# Modified Deal–Grove law for silicon carbide with CO out-diffusion

## Statement

Let an oxide of thickness $X$ grow on silicon carbide by

$$\mathrm{SiC}+\tfrac32\,\mathrm{O_2}\rightleftharpoons \mathrm{SiO_2}+\mathrm{CO}.$$

Oxygen diffuses inward through the oxide, and carbon monoxide diffuses outward. With $K=k_fC_O^*-k_rC_{CO}^*>0$ the growth rate is

$$N_{ox}\frac{dX}{dt}=\frac{K}{1+\dfrac{3k_f}{2h_O}+\dfrac{k_r}{h_{CO}}+X\left(\dfrac{3k_f}{2D_O}+\dfrac{k_r}{D_{CO}}\right)} .$$

For constant coefficients and $X(0)=X_i$ it integrates to the linear-parabolic law

$$X^2+AX=B(t+\tau),\qquad \tau=\frac{X_i^2+AX_i}{B},$$

$$A=\frac{2}{b}\,a,\qquad B=\frac{2}{b}\,\frac{K}{N_{ox}},\qquad \frac BA=\frac{K}{N_{ox}a},$$

$$a=1+\frac{3k_f}{2h_O}+\frac{k_r}{h_{CO}},\qquad b=\frac{3k_f}{2D_O}+\frac{k_r}{D_{CO}} .$$

**Symbols.**

- $N_{ox}$ is the number of SiO₂ formula units per volume of oxide. It does not count oxygen molecules.
- $C_O^*$ and $C_{CO}^*$ are the concentrations of dissolved O₂ and CO that the oxide would have in equilibrium with the bulk gas.
- $D_O$ and $D_{CO}$ are the diffusivities in the oxide.
- $h_O$ and $h_{CO}$ are the gas transfer coefficients, referred to concentrations in the oxide.
- $k_f$ and $k_r$ are the forward and reverse rate constants. They have the dimension of a velocity and count reaction events as written above, each of which consumes $\tfrac32$ O₂.

**Premises.**

1. The oxide is flat and uniform, and all carbon leaves as CO.
2. Each dissolved species has a flux that is uniform across the oxide at every instant; changes in the dissolved amounts are neglected in the balances.
3. Fick's law holds with constant diffusivities, and transfer at the gas side is linear in the concentration difference.
4. The net reaction rate per area is linear in the two interface concentrations.
5. Temperature and gas composition are constant during growth.

The coordinate $z$ runs from the gas side of the oxide, $z=0$, to the carbide interface, $z=X$. Concentrations in the oxide are $c_O(z)$ and $c_{CO}(z)$.

## Problem 1. One reaction rate fixes three rates

**Statement.** Let $F$ be the net number of reaction events per area and time. Then the inward O₂ flux, the outward CO flux and the growth rate are

$$J_O=\tfrac32F,\qquad J_{CO}=F,\qquad N_{ox}\frac{dX}{dt}=F .$$

**Solution.** The reaction equation conserves each element. One silicon atom passes from SiC to SiO₂, one carbon atom passes from SiC to CO, and the three oxygen atoms of $\tfrac32$ O₂ divide into two in SiO₂ and one in CO.

Each event therefore takes $\tfrac32$ O₂ from the oxide at the interface and releases one CO into it. By premise 2 these amounts equal the fluxes through the oxide, which gives the first two relations.

Each event also adds one SiO₂ formula unit. A layer of thickness $dX$ contains $N_{ox}\,dX$ such units per area, so $N_{ox}\,dX=F\,dt$. This is the third relation.

## Problem 2. Concentrations at the carbide interface

**Statement.** At a given rate $F$ the interface concentrations are

$$c_O(X)=C_O^*-\frac{3F}{2}\left(\frac1{h_O}+\frac X{D_O}\right),$$

$$c_{CO}(X)=C_{CO}^*+F\left(\frac1{h_{CO}}+\frac X{D_{CO}}\right).$$

**Solution.** Transfer from the gas into the oxide obeys

$$\tfrac32F=h_O\,[C_O^*-c_O(0)],\qquad\text{so}\qquad c_O(0)=C_O^*-\frac{3F}{2h_O}.$$

Inside the oxide Fick's law for the inward flux reads $\tfrac32F=-D_O\,dc_O/dz$. The flux is uniform, so the profile is a straight line, and integration from $0$ to $X$ gives

$$c_O(X)=c_O(0)-\frac{3FX}{2D_O}.$$

Insertion of $c_O(0)$ proves the first formula.

Carbon monoxide moves toward smaller $z$. Its outward flux is $F=+D_{CO}\,dc_{CO}/dz$, and its transfer into the gas obeys $F=h_{CO}[c_{CO}(0)-C_{CO}^*]$. Hence

$$c_{CO}(0)=C_{CO}^*+\frac F{h_{CO}},\qquad c_{CO}(X)=c_{CO}(0)+\frac{FX}{D_{CO}},$$

which proves the second formula. For $F>0$ transport lowers the oxygen concentration at the interface and raises that of CO.

## Problem 3. The growth rate at a given thickness

**Statement.** The rate that satisfies transport and reaction together is

$$F=\frac{K}{a+bX},\qquad K=k_fC_O^*-k_rC_{CO}^* .$$

**Solution.** Premise 4 gives the net rate as

$$F=k_f\,c_O(X)-k_r\,c_{CO}(X).$$

Insert the two concentrations from Problem 2:

$$F=K-F\left[\frac{3k_f}{2}\left(\frac1{h_O}+\frac X{D_O}\right)+k_r\left(\frac1{h_{CO}}+\frac X{D_{CO}}\right)\right].$$

Collect the terms in $F$ on the left. The coefficient of $F$ is

$$1+\frac{3k_f}{2h_O}+\frac{k_r}{h_{CO}}+X\left(\frac{3k_f}{2D_O}+\frac{k_r}{D_{CO}}\right)=a+bX,$$

and division by it proves the statement. With $N_{ox}\,dX/dt=F$ from Problem 1 the growth law follows.

Since $a+bX$ is positive, $F$ has the sign of $K$. Growth requires

$$C_{CO}^*<\frac{k_f}{k_r}\,C_O^* .$$

For $F>0$ the solution has nonnegative concentrations. Problem 2 gives $c_{CO}(X)>C_{CO}^*\ge0$, and the rate law then gives $c_O(X)=[F+k_rc_{CO}(X)]/k_f>0$.

Both transport terms of CO carry the factor $k_r$. Slow removal of CO therefore retards growth through the reverse reaction, and for $k_r=0$ the values of $D_{CO}$ and $h_{CO}$ drop out of the rate.

## Problem 4. Integration to the linear-parabolic law

**Statement.** For constant $K>0$ the thickness is

$$X(t)=\frac A2\left[\sqrt{1+\frac{4B(t+\tau)}{A^2}}-1\right],$$

with $A$, $B$ and $\tau$ as defined at the start. The rate is $B/A$ in the limit $X\to0$, and $X^2/(t+\tau)$ tends to $B$ at long times.

**Solution.** Separate the variables in the growth law and integrate from $X_i$ to $X$:

$$t=\frac{N_{ox}}K\int_{X_i}^{X}(a+by)\,dy=\frac{N_{ox}}K\left[a(X-X_i)+\frac b2\,(X^2-X_i^2)\right].$$

Multiply by $B$. By the definitions of $A$ and $B$,

$$Bt=X^2-X_i^2+A(X-X_i).$$

Moving the terms in $X_i$ to the left gives $X^2+AX=B(t+\tau)$. This quadratic equation has one nonnegative root, the one stated.

Differentiation of the quadratic law gives

$$\frac{dX}{dt}=\frac{B}{A+2X},$$

which tends to $B/A$ for $X\to0$. The same law can be written in two further forms:

$$X=\frac{B}{A}\,\frac{t+\tau}{1+X/A},\qquad X^2=\frac{B(t+\tau)}{1+A/X}.$$

The first shows that the linear expression $(B/A)(t+\tau)$ exceeds the thickness by the factor $1+X/A$. In the second, $A/X\to0$ as $X$ grows without bound, which proves the long-time limit.

The curve $X(t)$ depends on the transport and rate coefficients through $A$ and $B$ alone, once $X_i$ is given. One growth curve therefore cannot separate the oxygen part of $b$ from its CO part.

## Problem 5. Dilution of the oxygen

**Statement.** Let the gas contain a mole fraction $x$ of O₂ in an inert diluent at fixed total pressure, and let it carry no CO, so that $C_{CO}^*=0$. Let oxygen dissolve by Henry's law, $C_O^*=xC_1$, where $C_1$ belongs to pure O₂ at the same total pressure. If the coefficients $k$, $h$ and $D$ do not depend on $x$, then

$$A(x)=A(1),\qquad B(x)=x\,B(1),\qquad \frac{B(x)}{A(x)}=x\,\frac{B(1)}{A(1)} .$$

The time between two given thicknesses is proportional to $1/x$. For growth from $X_i=0$ over equal times and $0<x<1$,

$$x<\frac{X(t;x)}{X(t;1)}<\sqrt x .$$

**Solution.** With $C_{CO}^*=0$ the driving term is $K=k_fxC_1$. Neither $a$ nor $b$ contains a gas concentration, so $A$ is unchanged, while $B$ is proportional to $K$ and hence to $x$. Explicitly,

$$B=\frac{2xC_1}{N_{ox}\left[\dfrac{3}{2D_O}+\dfrac{k_r}{k_fD_{CO}}\right]} .$$

For $k_r\to0$ this becomes $4D_OxC_1/(3N_{ox})$, the parabolic constant of oxygen diffusion without a reverse reaction.

The time from $X_i$ to $X$ is $[X^2-X_i^2+A(X-X_i)]/B$. Its numerator does not depend on $x$, which proves the factor $1/x$.

For the bounds set $g(X)=X^2+AX$, which increases with $X\ge0$. Write $X_1=X(t;1)$ and $X_x=X(t;x)$. Equal times from a bare surface give $g(X_x)=x\,g(X_1)$. Since $x^2<x<\sqrt x$,

$$g(xX_1)=x^2X_1^2+xAX_1<x\,g(X_1),$$

$$g(\sqrt x\,X_1)=xX_1^2+\sqrt x\,AX_1>x\,g(X_1).$$

Thus $xX_1<X_x<\sqrt x\,X_1$.

A series of dilutions under these premises changes $B$ by a known factor and leaves $A$ fixed. It gives no separation of the oxygen and CO parts of $b$ either.

## Problem 6. Si-face at 1300 °C in O₂ diluted to 10 percent

**Statement.** Consider a model Si-face, initially bare, at 1300 °C and a total pressure of one atmosphere. The gas is O₂ diluted with argon to 10 percent, and its flow is assumed to keep the bulk gas free of CO. Every parameter in the table is assumed for this temperature and face, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| SiO₂ formula units per volume, $N_{ox}$ | 2.2 × 10²² cm⁻³ |
| dissolved O₂ under pure O₂, $C_1$ | 5 × 10¹⁶ cm⁻³ |
| forward rate constant, $k_f$ | 10⁻³ cm/s |
| reverse rate constant, $k_r$ | 5 × 10⁻⁴ cm/s |
| O₂ diffusivity, $D_O$ | 5 × 10⁻⁸ cm²/s |
| CO diffusivity, $D_{CO}$ | 2 × 10⁻⁸ cm²/s |
| O₂ transfer coefficient, $h_O$ | 0.1 cm/s |
| CO transfer coefficient, $h_{CO}$ | 0.1 cm/s |

The model gives $A=$ 371 nm, $B=$ 2980 nm²/h and $B/A=$ 8.02 nm/h. After 6 h the oxide is 43.1 nm thick, and a thickness of 50 nm takes 7.07 h.

**Solution.** Henry's law gives $C_O^*=xC_1=$ 5.00 × 10¹⁵ cm⁻³. With $C_{CO}^*=0$,

$$K=k_fC_O^*,$$

which is 5.00 × 10¹² cm⁻² s⁻¹. The two combinations in the denominator are $a=$ 1.020 and $b=$ 55000 cm⁻¹. Of $b$, the CO term $k_r/D_{CO}$ supplies 45.5 percent. The definitions of $A$ and $B$ then yield the constants in the statement.

*Thickness after a given time.* For $X_i=0$ we have $\tau=0$. Problem 4 gives

$$X=\frac A2\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right),$$

which is 43.1 nm at 6 h. The linear expression $(B/A)t$ would give 48.1 nm, larger by the factor $1+X/A=$ 1.12.

The linear and parabolic limits of Problem 4 are plotted with the full law for the initially bare model face at 1300 °C in 10 percent O₂, with all tabulated parameters held fixed. The thickness follows $(B/A)t$ at short times and approaches $\sqrt{Bt}$ at long times. The two limits cross at $t=A^2/B=$ 46.2 h, and the full curve stays below both.

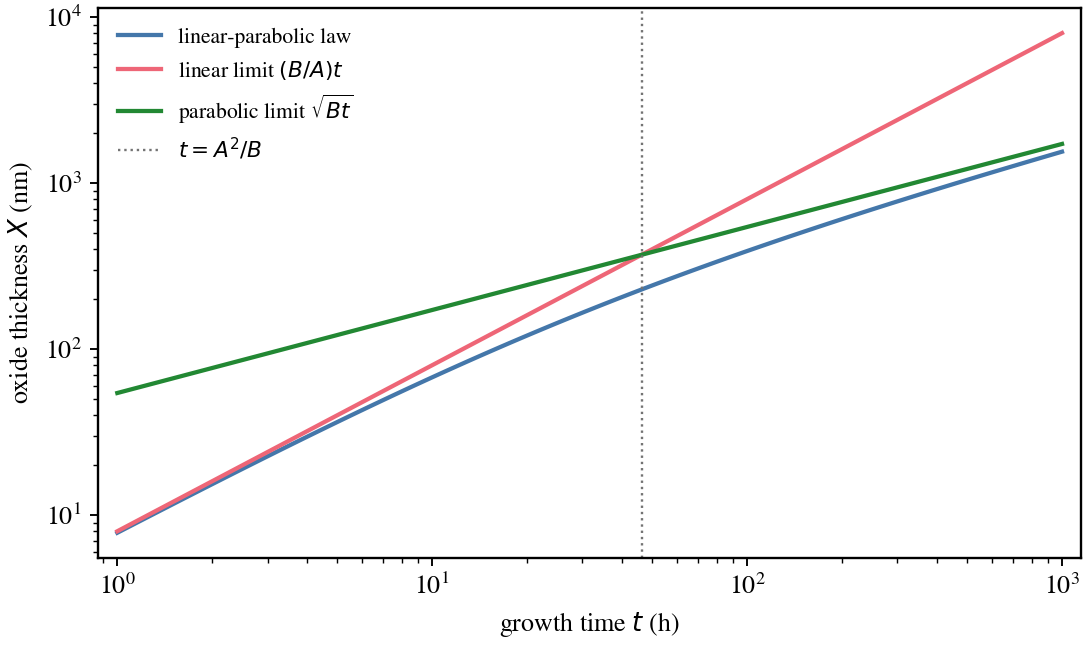

*Time for a given thickness.* The quadratic law gives $t=(X^2+AX)/B$, which is 7.07 h for 50 nm.

*Part of this time due to CO.* The terms with $k_r$ in $a$ and $b$ contribute

$$\Delta t_{CO}=\frac{N_{ox}k_r}{K}\left(\frac X{h_{CO}}+\frac{X^2}{2D_{CO}}\right).$$

At 50 nm this is 0.412 h. Because $K$ contains no CO term here, $\Delta t_{CO}$ is the time that would be saved if $k_r$ were zero and the other parameters were kept.

*Comparison with pure oxygen.* At the same temperature and total pressure the time for 50 nm is $x$ times the diluted value, or 0.707 h. After 6 h in pure O₂ the model oxide is 276 nm thick. The thickness ratio of diluted to pure growth is 0.156, between the bounds $x=$ 0.100 and $\sqrt x=$ 0.316 from Problem 5.

*Check at the interface.* At 50 nm the reaction rate is $F=K/(a+bX)=$ 3.86 × 10¹² cm⁻² s⁻¹. Problem 2 gives

- $c_O(X)=$ 4.36 × 10¹⁵ cm⁻³,
- $c_{CO}(X)=$ 1.00 × 10¹⁵ cm⁻³.

The forward rate $k_fc_O(X)$ is 4.36 × 10¹² cm⁻² s⁻¹, and the reverse rate $k_rc_{CO}(X)$ is 5.02 × 10¹¹ cm⁻² s⁻¹. Their difference equals $F$, and $F/N_{ox}$ is the growth rate 6.32 nm/h at this thickness, equal to $B/(A+2X)$.